# A–E splitting of a methyl rotor and its K dependence

## The Hamiltonian and the claim

**Where $F$ and $\rho$ come from.** A rigid methyl top of axial moment $I_t$ turns through an angle $\gamma$ against a coaxial rigid frame of axial moment $I_f$. In units of $\hbar$, the top carries the angular momentum $p=-i\partial/\partial\gamma$, and the whole system carries $J_z$, with integer eigenvalue $K$. Completing the square gives

$$\frac{\hbar^2p^2}{2I_t}+\frac{\hbar^2(J_z-p)^2}{2I_f}=F(p-\rho J_z)^2+\frac{\hbar^2J_z^2}{2(I_t+I_f)},$$

with $\rho=I_t/(I_t+I_f)$ and $F=\hbar^2/[2I_t(1-\rho)]$. The last term and the end-over-end rotation of the symmetric top cancel from splittings at fixed $J$ and $K$. Dropping them and adding a barrier $V_3>0$ leaves

$$H=F(p-\rho J_z)^2+\tfrac12V_3(1-\cos3\gamma).\tag{1}$$

**What $\sigma$ labels.** The cyclic permutation of the three hydrogen nuclei acts as $C\psi(\gamma)=\psi(\gamma+2\pi/3)$. It commutes with $H$, and $C^3=1$, so its eigenvalues are $e^{2\pi i\sigma/3}$. The species A has $\sigma=0$ and E has $\sigma=\pm1$. The index $v=0,1,\dots$ counts levels upward at fixed $\sigma$ and $K$.

**What is to be shown.** With $s=4V_3/(9F)$ and $\theta=2\pi(\rho K-\sigma)/3$,

$$E(v,\sigma,K)=\sum_{n\ge0}w_n\cos n\theta,\tag{2}$$

where $w_n/F$ is fixed by $v$ and $s$. For $s\to\infty$ at fixed $v$,

$$w_1\simeq(-1)^{v+1}\frac{18F}{\sqrt\pi}\,\frac{8^v}{v!}\,s^{(2v+3)/4}e^{-2\sqrt s}.\tag{3}$$

Both routes use the scaled quantities $x=3\gamma/2$, $b=4E/(9F)$ and $u_n=4w_n/(9F)$, and the operator

$$h=-\frac{d^2}{dx^2}+s\sin^2x.$$

**Why evenness and periodicity suffice.** Treat $\rho K$ as a real parameter. The potential is non-negative, so the Hellmann–Feynman theorem gives $|\partial E/\partial(\rho K)|=2F|\langle p-\rho K\rangle|\le2\sqrt{FE}$. Each level therefore has a bounded slope, and if it is even and $2\pi$-periodic in $\theta$, its cosine series converges to it.

## Route 1: Bloch waves and matched tails

**Removing $\rho K$ moves it into the boundary condition.** Put $\psi=e^{i\rho K\gamma}y(x)$. Then (1) and the eigenvalue of $C$ give

$$hy=by,\qquad y(x+\pi)=e^{-i\theta}y(x).$$

This is Bloch's problem for a lattice of period $\pi$, and $v$ is the band index. The boundary condition is unchanged by $\theta\to\theta+2\pi$. Complex conjugation reverses $\theta$ and preserves $b$. Since $h$ contains the single parameter $s$, equation (2) follows at every barrier height.

**The state in one well.** For large $s$, let $\phi$ solve $h\phi=u_0\phi$, have parity $(-1)^v$ and decay into both barriers next to $x=0$. Near the minimum the potential is $sx^2$, so $u_0\simeq(2v+1)\sqrt s$ and

$$\phi\simeq N H_v(s^{1/4}x)\,e^{-\sqrt s\,x^2/2},\qquad N^2=\frac{s^{1/4}}{2^v v!\sqrt\pi},$$

where $H_v$ is a Hermite polynomial.

**The tail needs its own equation.** Under the barrier write $\phi=A(x)e^{-\sqrt s(1-\cos x)}$. The terms of order $s$ cancel, and those of order $\sqrt s$ require

$$2\sin x\,\frac{dA}{dx}+A\cos x=(2v+1)A.$$

The solution is proportional to $\sin^v(x/2)/\cos^{v+1}(x/2)$. In the range $s^{-1/4}\ll x\ll s^{-1/8}$ both forms of $\phi$ hold, and $H_v\simeq(2s^{1/4}x)^v$. Matching them gives

$$A=N(4s^{1/4})^v\,\frac{\sin^v(x/2)}{\cos^{v+1}(x/2)}.$$

At the barrier top, $f=\phi(\pi/2)$ and $g=\phi'(\pi/2)$ therefore obey

$$f^2\simeq\frac{2^{3v+1}}{v!\sqrt\pi}\,s^{(2v+1)/4}e^{-2\sqrt s},\qquad g\simeq-\sqrt s\,f.$$

**From the tail to the energy.** Multiply the equation for $y$ by $\phi$, that for $\phi$ by $y$, subtract and integrate over one cell:

$$(b-u_0)\int_{-\pi/2}^{\pi/2}\phi\,y\,dx=\big[\phi'y-\phi y'\big]_{-\pi/2}^{\pi/2}.$$

To first order in the overlap of neighbouring wells, the Bloch wave in this cell is $y=\phi(x)+e^{-i\theta}\phi(x-\pi)+e^{i\theta}\phi(x+\pi)$, with the two adjacent terms kept at each edge. The integral is 1 to leading order. At the upper edge, parity gives

$$y=f\,[1+(-1)^ve^{-i\theta}],\qquad y'=g\,[1-(-1)^ve^{-i\theta}],$$

so the bracket equals $2(-1)^vfg\,e^{-i\theta}$. At the lower edge it equals $-2(-1)^vfg\,e^{i\theta}$. Hence $b-u_0\simeq4(-1)^vfg\cos\theta$, and

$$u_1\simeq(-1)^{v+1}\frac{8}{\sqrt\pi}\,\frac{8^v}{v!}\,s^{(2v+3)/4}e^{-2\sqrt s}.$$

Multiplication by $9F/4$ gives (3). Here the alternation of sign comes from the parity of the well state.

## Route 2: a sum over winding paths

**The harmonic $n$ counts net barrier crossings.** Consider $Z=\sum_ve^{-\beta b_v}$ at fixed $\sigma$ and $K$, with dimensionless $\beta>0$. This is the trace of $e^{-4\beta H/(9F)}$ with the projector $\frac13\sum_{j=0}^2e^{-2\pi i\sigma j/3}C^j$.

In its imaginary-time path integral, the paths advance by $\Delta\gamma=2\pi n/3$, with $n\equiv j$ modulo 3. Integrating out the momentum turns the shift $\rho K$ into a factor $e^{i\rho K\Delta\gamma}$. The projector supplies $e^{-2\pi i\sigma n/3}$, and its factor $\frac13$ reduces the starting points to one cell. Thus

$$Z=\sum_{n=-\infty}^{\infty}Z_ne^{in\theta},\qquad Z_n=\int_0^\pi G(x+n\pi,x)\,dx,$$

where $G$ sums $e^{-S}$ over paths on the infinite line, with

$$S=\int_0^\beta\left(\tfrac14\dot x^2+s\sin^2x\right)d\tau.$$

Path reversal gives $Z_{-n}=Z_n$, so $Z$ is even and periodic in $\theta$. As a function of $\beta$, $Z$ determines the ordered levels, by uniqueness of the Laplace transform. They share both properties, which proves (2) again.

**Why the first harmonic leads.** The integrand of $S$ is at least $\sqrt s\,|\dot x\sin x|$, so a path of winding $n$ has $S\ge2|n|\sqrt s$. To first order in $e^{-2\sqrt s}$ we keep $Z_0$ and $Z_{\pm1}$. Gaussian fluctuations about $x=0$ give $Z_0\simeq1/[2\sinh(\beta\sqrt s)]$, whose expansion gives $u_0\simeq(2v+1)\sqrt s$.

**Keeping $\beta$ finite retains the excited states.** The stationary path for $n=1$ conserves $\varepsilon=\frac14\dot x^2-s\sin^2x>0$. Its duration and action are

$$\beta=\int_0^\pi\frac{dx}{2\sqrt{\varepsilon+s\sin^2x}},\qquad S=\int_0^\pi\sqrt{\varepsilon+s\sin^2x}\,dx-\varepsilon\beta.$$

The first integral is $\mathcal K(\mu)/\sqrt{s+\varepsilon}$, where $\mathcal K$ is the complete elliptic integral with parameter $\mu=s/(s+\varepsilon)$. For $\varepsilon\ll s$, $\mathcal K\simeq\frac12\ln(16s/\varepsilon)$. Together with $dS/d\beta=-\varepsilon$ and $S\to2\sqrt s$ as $\beta\to\infty$, this gives

$$\varepsilon\simeq16s\,e^{-2\beta\sqrt s},\qquad S\simeq2\sqrt s+\lambda,\qquad\lambda=8\sqrt s\,e^{-2\beta\sqrt s}.$$

**The prefactor.** For end points $x_1$ and $x_2$, Van Vleck's formula reads $G\simeq(D/2\pi)^{1/2}e^{-S}$, with $D=-\partial^2S/\partial x_1\partial x_2$. Now $\partial S/\partial x_2=\dot x_2/2$, and at fixed duration $\partial\varepsilon/\partial x_1=1/(\dot x_1\,\partial\beta/\partial\varepsilon)$. Therefore

$$D=\frac{1}{\dot x_1\dot x_2\,|\partial\beta/\partial\varepsilon|}.$$

For $x_2=x_1+\pi$ the two velocities are equal, the action is independent of $x_1$, and $\int dx_1/\dot x_1=\beta$. It follows that

$$Z_1\simeq\beta\sqrt{\frac{|d\varepsilon/d\beta|}{2\pi}}\,e^{-S}\simeq\frac{4\beta s^{3/4}}{\sqrt\pi}\,e^{-2\sqrt s}\,e^{-\beta\sqrt s}\,e^{-\lambda}.$$

**Reading off the levels.** Expanding $e^{-\beta b_v}$ to first order in $u_1$ gives $Z_1\simeq-\frac\beta2\sum_vu_1e^{-\beta u_0}$. In the path result, the term $(-\lambda)^v/v!$ of $e^{-\lambda}$ carries the exponential $e^{-(2v+1)\beta\sqrt s}$ of level $v$. Comparing coefficients,

$$u_1\simeq-\frac{8s^{3/4}}{\sqrt\pi}\,\frac{(-8\sqrt s)^v}{v!}\,e^{-2\sqrt s},$$

which is (3). Here the alternation of sign comes from the series of $e^{-\lambda}$.

## From the series to the splitting

**The factor $3/2$.** Define $\Delta_v=E(v,\pm1,0)-E(v,0,0)$. The difference $\cos(2\pi n/3)-1$ vanishes when 3 divides $n$ and equals $-3/2$ otherwise, so

$$\Delta_v=-\tfrac32(w_1+w_2+w_4+w_5+\cdots).$$

At high barrier,

$$\Delta_v\simeq-\tfrac32w_1\simeq(-1)^v\frac{27F}{\sqrt\pi}\,\frac{8^v}{v!}\,s^{(2v+3)/4}e^{-2\sqrt s}.\tag{4}$$

The magnitude is $3|w_1|/2$. At $K=0$, A lies below E for even $v$ and above it for odd $v$.

**The order also changes with $K$.** Put $a=2\pi\rho K/3$ and keep the first harmonic. For $\sigma=\pm1$,

$$E(v,\sigma,K)-E(v,0,K)\simeq\Delta_v\left(\cos a-\frac{\sigma}{\sqrt3}\sin a\right).\tag{5}$$

The two E components separate, while $(\sigma,K)$ and $(-\sigma,-K)$ remain degenerate. Component $\sigma$ crosses A at $\rho K=\sigma/2$. This crossing holds for the complete series (2), because the two levels then have opposite $\theta$.

## Numbers for two models

**CH₃ against CD₃ on a fixed frame.** Model a methyl group bound to a rigid silicon surface by $I_f\to\infty$, so that $\rho=0$. For both isotopes assume tetrahedral angles, a bond length $r$ of 0.109 nm and a barrier of 60 meV. Then $I_t=\frac83mr^2$, with $m_H$ = 1.008 amu or $m_D$ = 2.014 amu. For CH₃, $F$ = 0.654 meV and $s$ = 40.7; for CD₃, $F$ = 0.328 meV and $s$ = 81.4.

In the basis $e^{i(3k+\sigma)\gamma}$, (1) has diagonal elements $F(3k+\sigma-\rho K)^2+V_3/2$ and elements $-V_3/4$ between neighbouring $k$. Diagonalising it for $|k|\le12$ gives these model splittings:

| Rotor | $v$ | $\Delta_v$ from the matrix (meV) | $\Delta_v$ from (4) (meV) |
|---|---|---|---|
| CH₃ | 0 | 4.26 × 10⁻⁴ | 4.59 × 10⁻⁴ |
| CH₃ | 1 | −0.0171 | −0.0234 |
| CH₃ | 2 | 0.271 | 0.598 |
| CD₃ | 0 | 1.87 × 10⁻⁶ | 1.97 × 10⁻⁶ |

Equation (4) overestimates each magnitude. Its relative error grows with $v$ and is smaller for the larger $s$ of CD₃.

**The mass enters the exponent.** With $\eta=m_D/m_H$, deuteration divides $F$ by $\eta$ and multiplies $s$ by $\eta$. Equation (4) gives

$$\frac{\Delta_0(\mathrm{CH_3})}{\Delta_0(\mathrm{CD_3})}\simeq\eta^{1/4}\exp\!\left[2\sqrt{s_H}\,(\sqrt\eta-1)\right],$$

where $s_H$ belongs to CH₃. This ratio is 233, against 228 from the matrix.

**A free symmetric top.** Keep the CH₃ group and its barrier, and assume a frame with $\rho$ = 0.35. The matrix gives $\Delta_0$ = 0.00552 meV. With this value in (5), the $v=0$ levels lie at the following energies relative to A:

| $K$ | $\sigma$ | Matrix (meV) | Equation (5) (meV) |
|---|---|---|---|
| 1 | +1 | 0.00197 | 0.00197 |
| 1 | −1 | 0.00623 | 0.00623 |
| 2 | +1 | −0.00259 | −0.00259 |
| 2 | −1 | 0.00375 | 0.00374 |

Between $K=1$ and $K=2$, $\rho K$ passes $1/2$ and the $\sigma=+1$ level drops below A.

How closely does the first harmonic follow the two E components as $K$ changes? The plot shows their $v=0$ energies relative to A for $\rho$ = 0.35 and $V_3$ = 60 meV, with (5) drawn for continuous $K$ and the matrix values marked at integer $K$. The points fall on the curves, which are mirror images about $K=0$, and component $\sigma$ crosses A at $\rho K=\sigma/2$.

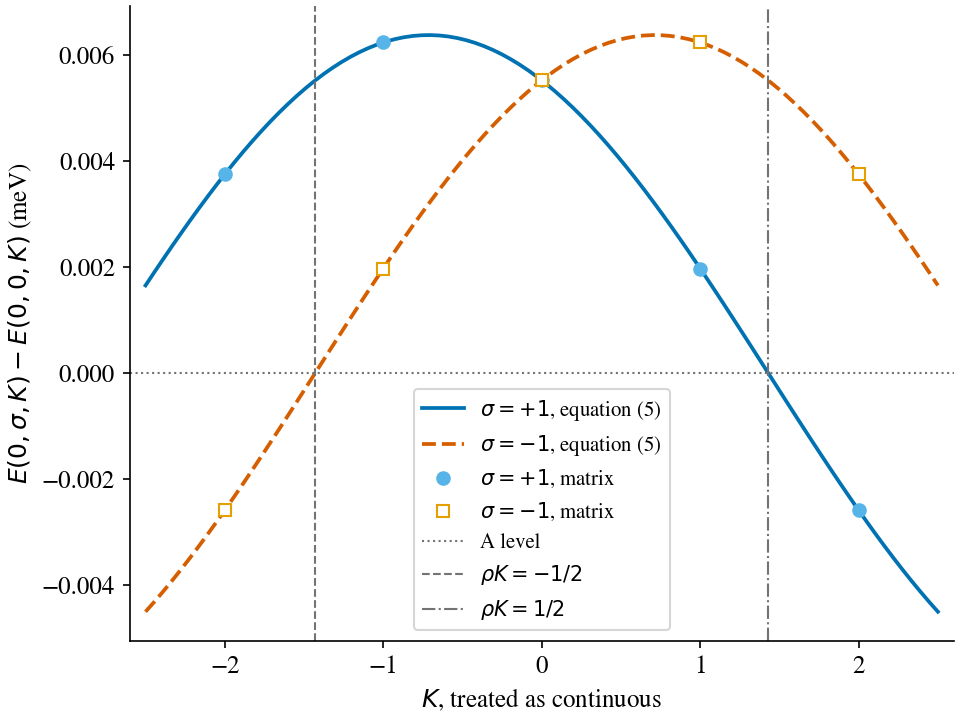

## What each route assumes

**Both routes** take a single rigid top, constant $F$ and $\rho$, a conserved $K$ and a pure $\cos3\gamma$ barrier. These premises give (2) for every $s$. Equations (3) and (4) add the limit $s\to\infty$ at fixed $v$, and (5) keeps the first harmonic.

**Route 1** assumes that the oscillator form and the barrier form of $\phi$ share a range of validity, which requires $\sqrt{2v+1}\,s^{-1/4}\ll s^{-1/8}$. It drops $A''$ against the terms of order $\sqrt s$ and works to first order in the overlap of neighbouring wells. It treats one level at a time.

**Route 2** assumes Gaussian fluctuations about the stationary paths and keeps windings up to $|n|=1$. Its limit is $s\to\infty$ at fixed $\lambda$. Then $\varepsilon/s\simeq2\lambda/\sqrt s$ and $\beta$ both tend to zero, so anharmonic shifts of order 1 in $u_0$ drop out of $e^{-\beta u_0}$. It further assumes that the two expressions for $Z_1$ may be compared term by term in $\lambda$. It uses no wavefunction and yields every $v$ from one family of paths.